# The Breit–Wigner cross section with a background phase

**Conventions.** I consider a particle of mass $m$ and energy $E=\hbar^2k^2/2m>0$ scattered by a fixed centre. The interaction is rotationally invariant and falls off faster than $1/r^2$, and the elastic channel is the single open channel. Stationary states carry the time factor $e^{-iEt/\hbar}$, and phases are in radians. I leave spin out until Problem 7.

## Problem 1. The cross section of one partial wave

*Express the elastic cross section through the phase shifts, and find the largest value that one partial wave can contribute.*

**Solution.** At large $r$ I write the wave as $e^{ikz}+f(\theta)e^{ikr}/r$. The plane wave has the asymptotic expansion

$$e^{ikz}\to\sum_l(2l+1)P_l(\cos\theta)\,\frac{e^{ikr}-(-1)^le^{-ikr}}{2ikr},$$

where $P_l$ is a Legendre polynomial. The scattered wave adds to the outgoing part and leaves the incoming part unchanged. In each partial wave I therefore replace $e^{ikr}$ by $S_le^{ikr}$, which defines $S_l(E)$. Subtracting the plane wave gives

$$f(\theta)=\frac1k\sum_l(2l+1)\,T_l\,P_l(\cos\theta),\qquad T_l=\frac{S_l-1}{2i}.$$

Angular momentum is conserved and no other channel takes up flux, so the outgoing flux equals the incoming flux for each $l$. Hence $|S_l|=1$ at real energies, and I can write

$$S_l=e^{2i\delta_l},\qquad T_l=e^{i\delta_l}\sin\delta_l,$$

with a real phase shift $\delta_l$ defined modulo $\pi$. When I integrate $|f|^2$ over directions, the cross terms drop out by orthogonality, and $\int P_l^2\,d\Omega=4\pi/(2l+1)$. The result is $\sigma=\sum_l\sigma_l$ with

$$\sigma_l=\sigma_l^{\rm u}\sin^2\delta_l,\qquad \sigma_l^{\rm u}=\frac{4\pi}{k^2}(2l+1).\tag{1}$$

Since $\sin^2\delta_l\le1$, the partial cross section cannot exceed $\sigma_l^{\rm u}$, the unitarity limit. It reaches this limit where $S_l=-1$ and vanishes where $S_l=1$.

## Problem 2. What a pole does to the scattering matrix

*Suppose that $S_l(E)$ continues from the real axis to a meromorphic function in a disc centred on a real energy $E_r$, and that the disc contains no threshold. Let there be a single pole in the disc, a simple one at $E_p=E_r-i\Gamma/2$ with $\Gamma>0$. Interpret $\Gamma$ and find the form of $S_l$.*

**Solution.** I divide the radial wave by $S_l$, so that the outgoing part has a fixed coefficient and the incoming part has a coefficient proportional to $1/S_l$. At the pole the incoming part vanishes. What remains is a purely outgoing solution, whose time factor has the squared modulus

$$\left|e^{-iE_pt/\hbar}\right|^2=e^{-\Gamma t/\hbar}.$$

The pole thus describes a state that decays with the lifetime $\tau=\hbar/\Gamma$.

Next I carry unitarity into the complex plane. The function $[S_l(E^*)]^*$ is meromorphic in the same disc, and on the real diameter its product with $S_l(E)$ equals 1. By the identity theorem,

$$S_l(E)\,[S_l(E^*)]^*=1$$

throughout the disc. A simple pole at $E_p$ therefore forces a simple zero at $E_p^*=E_r+i\Gamma/2$. There is no other zero, because it would force a second pole.

I remove both points by defining

$$B(E)=S_l(E)\,\frac{E-E_p}{E-E_p^*}.$$

This function is analytic and has no zero in the disc, so it has an analytic logarithm there. For real $E$ the numerator and denominator of the fraction are complex conjugates, which gives $|B|=1$. I can therefore write $B=e^{2i\delta_{\rm bg}}$ with $\delta_{\rm bg}$ real on the real axis, and I obtain

$$S_l(E)=e^{2i\delta_{\rm bg}}\,\frac{E-E_r-i\Gamma/2}{E-E_r+i\Gamma/2}.\tag{2}$$

This defines the background phase $\delta_{\rm bg}(E)$. From here on I add one premise: $\delta_{\rm bg}$ is constant over the range of real energies considered. I choose its value in $0\le\delta_{\rm bg}<\pi$.

## Problem 3. The resonant phase

*Extract a continuous phase shift from (2), and find how fast it changes with energy.*

**Solution.** I measure the energy from $E_r$ in half-widths,

$$\varepsilon=\frac{E-E_r}{\Gamma/2},$$

so that the fraction in (2) becomes

$$\frac{\varepsilon-i}{\varepsilon+i}=\left(\frac{-\varepsilon+i}{\sqrt{1+\varepsilon^2}}\right)^2.$$

The number in parentheses has unit modulus, and I call it $e^{i\delta_r}$. Its components are

$$\sin\delta_r=\frac{1}{\sqrt{1+\varepsilon^2}},\qquad\cos\delta_r=\frac{-\varepsilon}{\sqrt{1+\varepsilon^2}}.\tag{3}$$

The sine is positive, so I can take $0<\delta_r<\pi$. The ratio of the two components is $\tan\delta_r=-1/\varepsilon$, and the full phase shift is

$$\delta_l=\delta_{\rm bg}+\arctan\frac{\Gamma/2}{E_r-E},\tag{4}$$

with the arctangent taken on the branch between $0$ and $\pi$. On this branch the phase passes continuously through $E_r$. In terms of the principal value, which I write as $\operatorname{Arctan}$, the same phase is $\delta_r=\pi/2+\operatorname{Arctan}\varepsilon$. Differentiation gives

$$\frac{d\delta_l}{dE}=\frac{\Gamma/2}{(E-E_r)^2+\Gamma^2/4}.\tag{5}$$

The slope is positive and takes its largest value, $2/\Gamma$, at $E_r$. The resonant phase equals $\pi/4$, $\pi/2$ and $3\pi/4$ at $\varepsilon=-1$, $0$ and $1$. As a function of $\varepsilon$ on the whole real line it rises by $\pi$, so half of the rise takes place within an interval of length $\Gamma$.

## Problem 4. The line shape

*Find the partial cross section for any background phase, separate the interference term, and work out the cases $\delta_{\rm bg}=0$ and $\delta_{\rm bg}=\pi/2$.*

**Solution.** I apply the addition theorems to $\delta_l=\delta_{\rm bg}+\delta_r$ and insert (3):

$$\sin\delta_l=\frac{\cos\delta_{\rm bg}-\varepsilon\sin\delta_{\rm bg}}{\sqrt{1+\varepsilon^2}},\qquad\cos\delta_l=-\frac{\sin\delta_{\rm bg}+\varepsilon\cos\delta_{\rm bg}}{\sqrt{1+\varepsilon^2}}.\tag{6}$$

With (1) this gives the Breit–Wigner cross section with a background phase,

$$\boxed{\;\sigma_l=\frac{4\pi}{k^2}(2l+1)\,\frac{\left[(\Gamma/2)\cos\delta_{\rm bg}-(E-E_r)\sin\delta_{\rm bg}\right]^2}{(E-E_r)^2+\Gamma^2/4}\;}\tag{7}$$

Its premises are those I have used: rotational invariance, an interaction falling faster than $1/r^2$, one open channel, one simple pole in a disc free of thresholds, and a constant background phase.

To separate the interference I return to the amplitude. Since $(\varepsilon-i)/(\varepsilon+i)=1-2i/(\varepsilon+i)$, equation (2) gives

$$T_l=e^{i\delta_{\rm bg}}\sin\delta_{\rm bg}-\frac{e^{2i\delta_{\rm bg}}}{\varepsilon+i}.$$

The first term is the background amplitude and the second is the pole amplitude. The squared modulus of their sum is

$$\sin^2\delta_l=\sin^2\delta_{\rm bg}+\frac{1}{1+\varepsilon^2}-\frac{2\sin^2\delta_{\rm bg}+\varepsilon\sin2\delta_{\rm bg}}{1+\varepsilon^2}.\tag{8}$$

The last term is the interference. Its part odd in $\varepsilon$ makes the profile asymmetric whenever $\sin2\delta_{\rm bg}\neq0$. That part falls as $1/|\varepsilon|$ in the wings, whereas the even terms that depend on energy fall as $1/\varepsilon^2$.

For $\delta_{\rm bg}=0$ the background and the interference both vanish, and

$$\frac{\sigma_l}{\sigma_l^{\rm u}}=\frac{1}{1+\varepsilon^2}=\frac{\Gamma^2/4}{(E-E_r)^2+\Gamma^2/4}.$$

This is a Lorentzian peak of full width $\Gamma$ at half maximum, and it touches the unitarity limit at $E_r$.

For $\delta_{\rm bg}=\pi/2$ the background alone is already at the unitarity limit. The interference term is $-2/(1+\varepsilon^2)$, and

$$\frac{\sigma_l}{\sigma_l^{\rm u}}=1-\frac{1}{1+\varepsilon^2}=\frac{(E-E_r)^2}{(E-E_r)^2+\Gamma^2/4}.$$

The same pole now produces a window: a Lorentzian dip of full width $\Gamma$ that reaches zero at $E_r$.

## Problem 5. The zero and the unitarity point

*Locate the energy $E_0$ at which the partial cross section vanishes and the energy $E_1$ at which it touches the unitarity limit. Then recover the pole from these two energies.*

**Solution.** The first expression in (6) vanishes at $\varepsilon_0=\cot\delta_{\rm bg}$, and the second vanishes at $\varepsilon_1=-\tan\delta_{\rm bg}$. Hence

$$E_0=E_r+\frac\Gamma2\cot\delta_{\rm bg},\qquad E_1=E_r-\frac\Gamma2\tan\delta_{\rm bg}.\tag{9}$$

Each formula applies provided that the energy it gives lies in the range of constant background phase. At $E_0$ the background amplitude and the pole amplitude cancel. The pure peak has no zero at finite $\varepsilon$, and the pure window has no unitarity point at finite $\varepsilon$.

For every other background phase $\varepsilon_0\varepsilon_1=-1$, so the two points lie on opposite sides of $E_r$. Their separation and midpoint follow from (9):

$$E_0-E_1=\frac{\Gamma}{\sin2\delta_{\rm bg}},\qquad\frac{E_0+E_1}{2}=E_r+\frac\Gamma2\cot2\delta_{\rm bg}.\tag{10}$$

The distance between them is therefore at least $\Gamma$. With rising energy the unitarity point comes first if $0<\delta_{\rm bg}<\pi/2$, and the zero comes first if $\pi/2<\delta_{\rm bg}<\pi$.

Taking the factor $\sin\delta_{\rm bg}$ out of the numerator in (6) puts the profile in the Fano form,

$$\sin^2\delta_l=w\,\frac{(q+\varepsilon)^2}{1+\varepsilon^2},\qquad w=\sin^2\delta_{\rm bg},\qquad q=-\cot\delta_{\rm bg}.$$

Here $w$ is the level that the profile approaches at large $|\varepsilon|$, and $q$ is the asymmetry parameter. To invert (9) I weight $E_0$ with $w$ and $E_1$ with $1-w$, which cancels the terms in $\Gamma$. The width comes from (10) with $|\sin2\delta_{\rm bg}|=2\sqrt{w(1-w)}$:

$$E_r=wE_0+(1-w)E_1,\qquad\Gamma=2\,|E_0-E_1|\sqrt{w(1-w)}.\tag{11}$$

The zero, the unitarity point and the background level together fix the pole.

## Problem 6. The maximum of the cross section

*The factor $1/k^2$ in (7) varies across the line. For $\cos\delta_{\rm bg}\ne0$, find how far this moves the maximum of $\sigma_l$ from $E_1$, to leading order in $\Gamma/E_1$ at fixed background phase.*

**Solution.** Since $\sigma_l\propto\sin^2\delta_l/E$, its logarithmic derivative vanishes where

$$2\cot\delta_l\,\frac{d\delta_l}{dE}=\frac1E.\tag{12}$$

At $E_1$ the cotangent is zero. There $1+\varepsilon_1^2=1/\cos^2\delta_{\rm bg}$, so (5) gives the slope $(2/\Gamma)\cos^2\delta_{\rm bg}$. To first order in $E-E_1$ I then have

$$\cot\delta_l\simeq-\frac2\Gamma\cos^2\delta_{\rm bg}\,(E-E_1).$$

I insert this in (12) and evaluate the remaining factors at $E_1$. The maximum lies at $E_m$, with

$$E_m-E_1\simeq-\frac{\Gamma^2}{8E_1\cos^4\delta_{\rm bg}}.\tag{13}$$

The shift is downward because the unitarity limit decreases with energy. The zero stays at $E_0$, since a finite positive factor does not move a zero.

## Problem 7. The spin weight for an electron on hydrogen

*An unpolarised electron beam meets unpolarised hydrogen atoms in the $1s$ state. Find the contribution of the ${}^1S$ partial wave to the elastic cross section, and the energy range in which one channel is open.*

**Solution.** I take the proton as infinitely heavy and use the nonrelativistic Coulomb Hamiltonian, without coupling to radiation. Then $m=m_e$, and $E$ is the kinetic energy of the incident electron. The atomic levels are $-E_h/2n^2$, where $E_h$ is the Hartree energy. The first excitation threshold is at $3E_h/8$, or 10.20 eV, and below it elastic scattering is the single open channel.

The Hamiltonian conserves the total orbital angular momentum and the total electron spin separately. The atom has no orbital angular momentum, so the total equals the $l$ of the incident electron. Singlet and triplet scattering have their own amplitudes $f_{\rm s}$ and $f_{\rm t}$, each with its own phase shifts, in which I include exchange. The amplitude in spin space is

$$\hat f=f_{\rm s}\Pi_{\rm s}+f_{\rm t}\Pi_{\rm t},\qquad\Pi_{\rm s}=\tfrac14-\mathbf s_1\cdot\mathbf s_2,\qquad\Pi_{\rm t}=\tfrac34+\mathbf s_1\cdot\mathbf s_2,$$

with the spins in units of $\hbar$. The two projectors are orthogonal and have traces 1 and 3. I average over the four initial spin states and sum over the final ones:

$$\frac{d\sigma}{d\Omega}=\tfrac14\operatorname{Tr}\big(\hat f^\dagger\hat f\big)=\tfrac14|f_{\rm s}|^2+\tfrac34|f_{\rm t}|^2.$$

The ${}^1S$ wave is the singlet wave with $l=0$, so it enters with the weight $1/4$. Its contribution is one quarter of (7):

$$\sigma({}^1S)=\frac{\pi}{k^2}\sin^2\delta_0=\frac{\pi\hbar^2}{2m_eE}\,\frac{(\cos\delta_{\rm bg}-\varepsilon\sin\delta_{\rm bg})^2}{1+\varepsilon^2}.\tag{14}$$

## Problem 8. The singlet S resonance in electron–hydrogen scattering

*Model the ${}^1S$ resonance by one pole that satisfies the premises of Problem 2, with an assumed position of 9.56 eV and an assumed width of 47 meV. Use an assumed background phase of 0.9 rad, constant over $|E-E_r|\le4\Gamma$. Find the lifetime, the scale of the cross section and the line shape.*

**Solution.** All the results below belong to this model. Its range ends at 9.75 eV, which is 0.46 eV below the excitation threshold, so (14) applies throughout.

The lifetime $\hbar/\Gamma$ is 14.0 fs. At $E_r$ the wave number is 15.8 nm⁻¹, and the unitarity limit $4\pi/k^2$ for a pure singlet collision is 5.01 Å². With the spin weight, the ${}^1S$ wave can contribute at most 1.25 Å² at this energy.

The background level $w$ is 0.614, and the asymmetry parameter $q$ is −0.794. The background phase lies between $0$ and $\pi/2$, so the unitarity point comes before the zero. Equation (9) places $E_1$ at 9.530 eV and $E_0$ at 9.579 eV, both inside the range of the model.

I evaluate (4) and (14) at these two points, at $E_r$ and at the ends of the range. The last two columns show the same pole with the background phase replaced by $0$ and by $\pi/2$. Cross sections include the spin weight and are in Å².

| Point | $E-E_r$ (meV) | $\delta_0$ (rad) | $\sin^2\delta_0$ | $\sigma({}^1S)$ | Pure peak | Pure window |
|---|---|---|---|---|---|---|
| $\varepsilon=-8$ | -188.0 | 1.024 | 0.730 | 0.932 | 0.020 | 1.257 |
| $E_1$ | -29.6 | $\pi/2$ | 1 | 1.256 | 0.485 | 0.771 |
| $E_r$ | 0 | 2.471 | 0.386 | 0.484 | 1.252 | 0 |
| $E_0$ | 18.6 | $\pi$ | 0 | 0 | 0.767 | 0.483 |
| $\varepsilon=8$ | 188.0 | 3.917 | 0.490 | 0.602 | 0.019 | 1.209 |

At $E_r$ the profile has the value $\cos^2\delta_{\rm bg}$ and is on its falling flank. At the lower end of the range it lies above the background level $w$, and at the upper end it lies below, following the sign of the odd term in (8).

The reduced energy $\varepsilon$ runs over the whole range of the model in the figure, where I plot (14) for three background phases with the pole fixed at $E_r$ = 9.56 eV and $\Gamma$ = 47 meV. For the assumed $\delta_{\rm bg}$ = 0.9 rad the cross section touches the spin-weighted unitarity limit $\pi/k^2$ at $E_1$, falls to zero at $E_0$ and then partly recovers. The same pole gives a peak that reaches the limit at $E_r$ when $\delta_{\rm bg}=0$, and a window that reaches zero there when $\delta_{\rm bg}=\pi/2$.

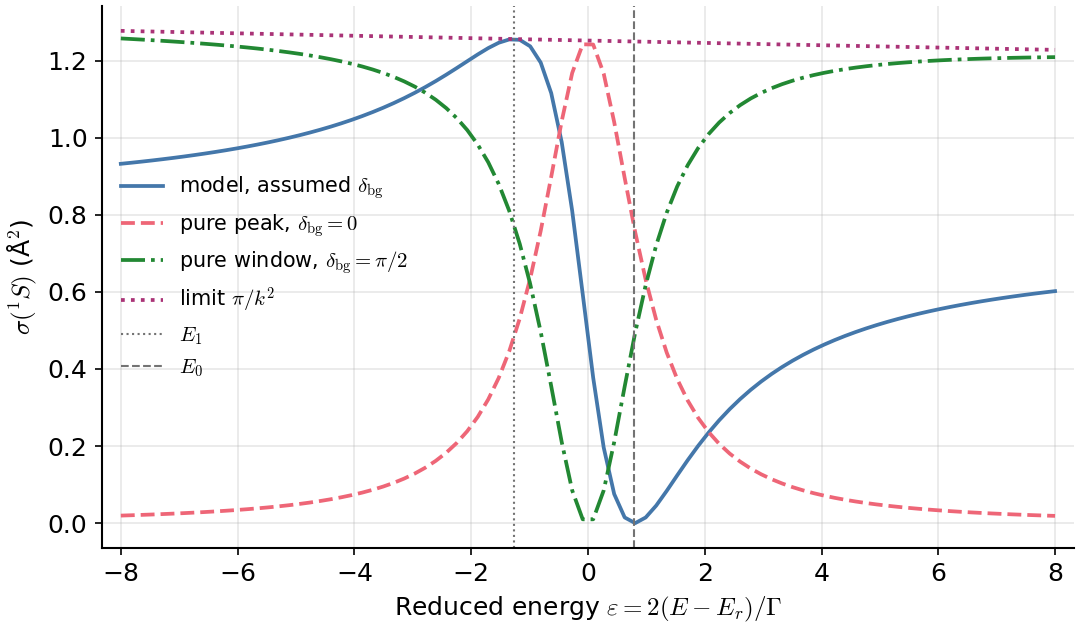

By (10), the zero and the unitarity point are 48.3 meV apart, and their midpoint is 5.48 meV below $E_r$. The weighted mean in (11) returns $E_r$ itself. Equation (13) puts the maximum of the cross section 0.194 meV below $E_1$, and a numerical solution of (12) gives 0.196 meV.

The total elastic cross section is the sum of (14), the singlet waves with $l\ge1$ and all triplet waves. At $E_0$ it reduces to the sum of those other waves. If I take that sum as constant across the line, the total elastic cross section of the model falls by 1.26 Å² between 9.530 eV and 9.579 eV, where the ${}^1S$ wave ceases to scatter.